Two flipped spins in an infinite spin-1/2 Heisenberg ferromagnet with exchange $J$, at total momentum $K$, reduce exactly to one particle on a half-line. Its position is their separation $r$, with amplitude $\varphi(r)$. Adjacent flips break fewer bonds, so the end site is lower by $J$. Hopping has strength $Jc$, with $c=\cos(K/2)$.

Fix a trial energy $E$ and set $\varphi(1)=1$. The end site gives $\varphi(2)=(J-E)/(Jc)$, and every later value follows from

$$\varphi(r+1)=\frac{2J-E}{Jc}\,\varphi(r)-\varphi(r-1).$$

Below the continuum of separated flips, this recurrence has one decaying and one growing solution. Only at the bound energy $E_B=J(1-c^2)$ does the growing part vanish, leaving $\varphi=c^{\,r-1}$. Lowering $E$ raises the multiplier and bends the curve up; raising $E$ bends it down. The direction of escape in (b) therefore tells you which way to correct $E$.

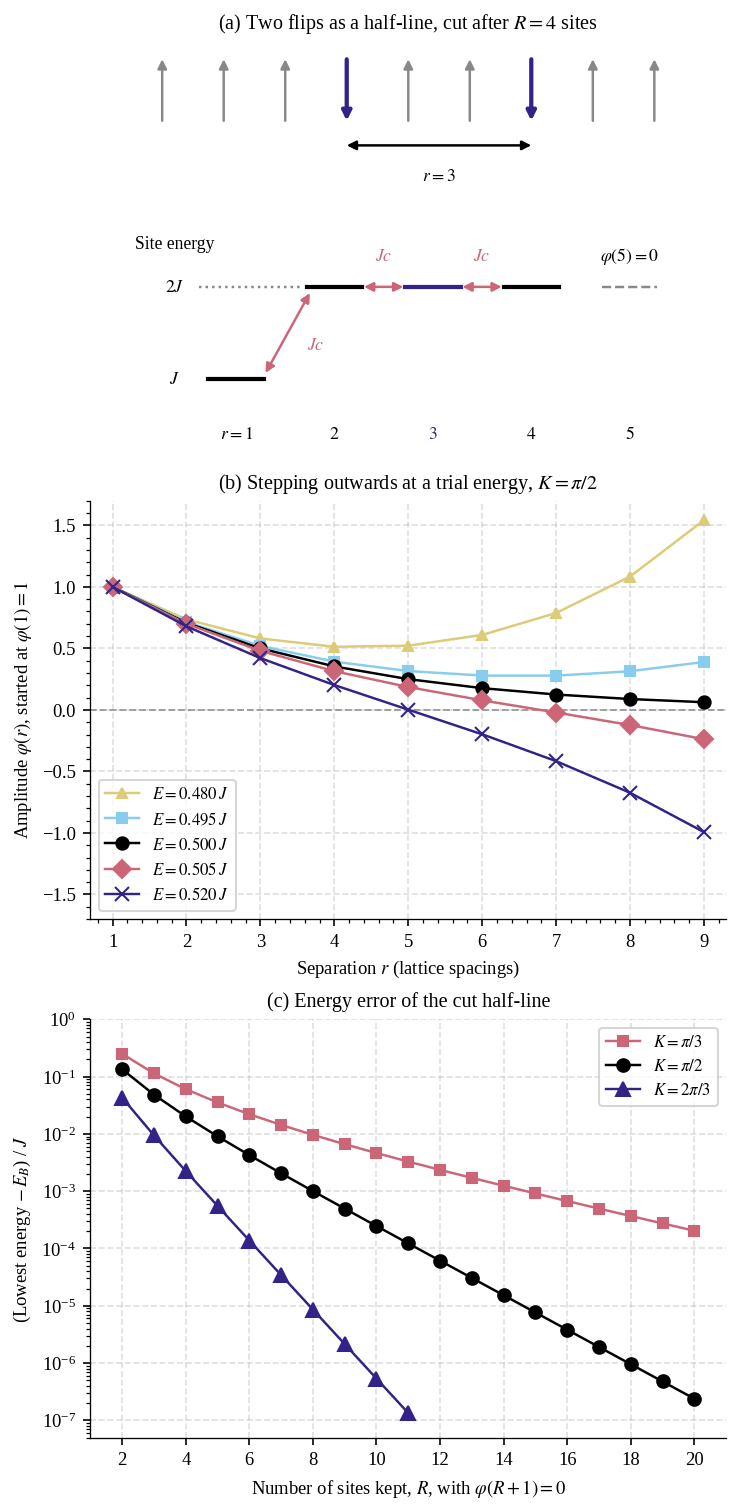

Cutting the line after $R$ sites demands a zero at $R+1$ instead. Find where the dark blue curve in (b) meets zero: its trial energy is, to plotting accuracy, the lowest level of the line ending one site earlier. The black point in (c) at that $R$ shows the same excess, $0.020\,J$.

For a distant wall, a growing part of order $(E-E_B)\,c^{-R}$ must cancel a tail of order $c^{R}$. The error thus scales as $c^{2R}$: each extra site multiplies it by $1/4$, $1/2$ or $3/4$ for the dark blue, black and salmon sets.

The salmon set starts more steeply because this law needs an error well below the binding gap, $J(1-c)^2\approx0.018\,J$. Points above that height lie at continuum energies, where the amplitude is a standing wave squeezed by the wall.

The final slope sets the cost. From the last salmon point, near $2\times10^{-4}$, reaching $10^{-6}$ takes $\ln 200/\ln(4/3)\approx18$ more sites, nearly 40 in all. Read off where the black set gets there.